# Each extra boson steepens the error law

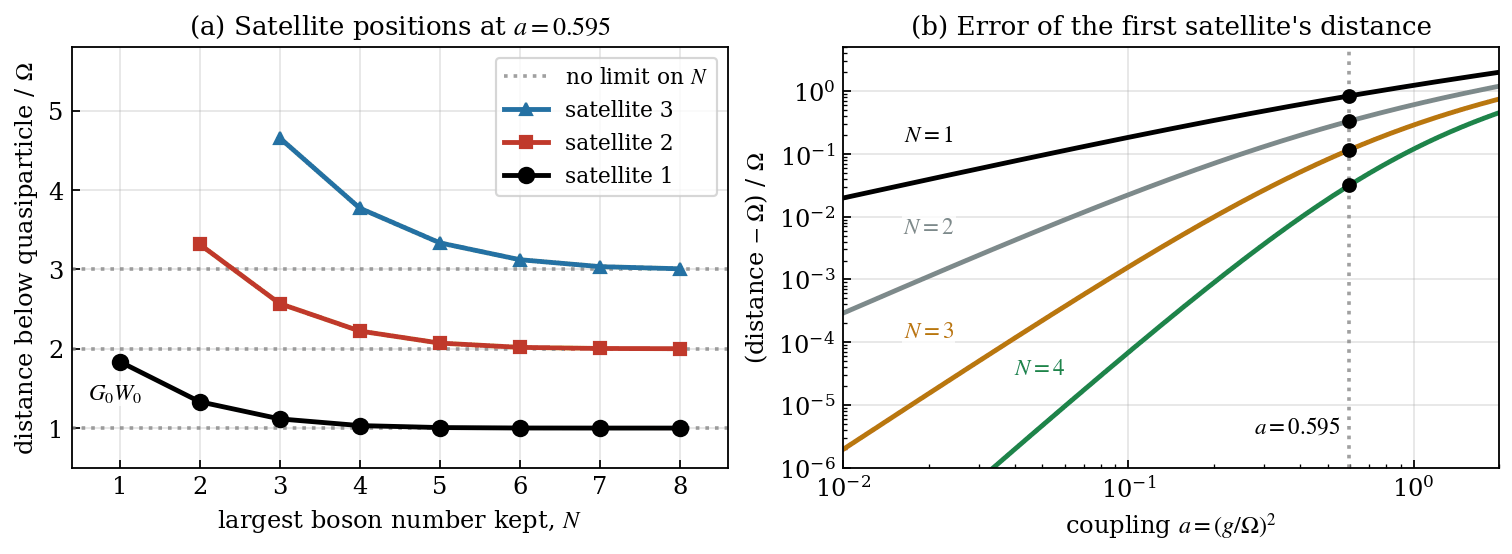

One hole couples with strength $g$ to a boson mode of energy $\Omega$. The model is diagonalized with at most $N$ bosons.

**Left:** Three falling lines show satellite distances below the quasiparticle, the main line, against $N$. Black circles start near 1.8 at $N=1$ (labelled $G_0W_0$), red squares near 3.3 at $N=2$, blue triangles near 4.7 at $N=3$. They flatten onto dotted lines at 1, 2 and 3, the exact distances in units of $\Omega$.

**Right:** Both axes are logarithmic. Four curves show the first satellite's excess distance rising with coupling $a=(g/\Omega)^2$. From top to bottom: black, grey, orange, green, for $N=1$ to 4. Dots mark the left panel's coupling, $a=0.595$.

## Count the decades

Between $a=0.01$ and 0.1, black climbs about one decade and orange nearly three; grey fits between. At weak coupling,
$$\text{error}\propto a^N.$$

The first satellite is mainly a one-boson state. Reaching the first discarded state, $N+1$ bosons, takes $N$ steps, and returning takes $N$ more. Each step brings a factor $g$, hence $g^{2N}$.

**Use it:** green leaves the frame at $10^{-6}$, near $a=0.033$. At $a=0.01$, its error is about $10^{-6}/3.3^4\approx8\times10^{-9}$.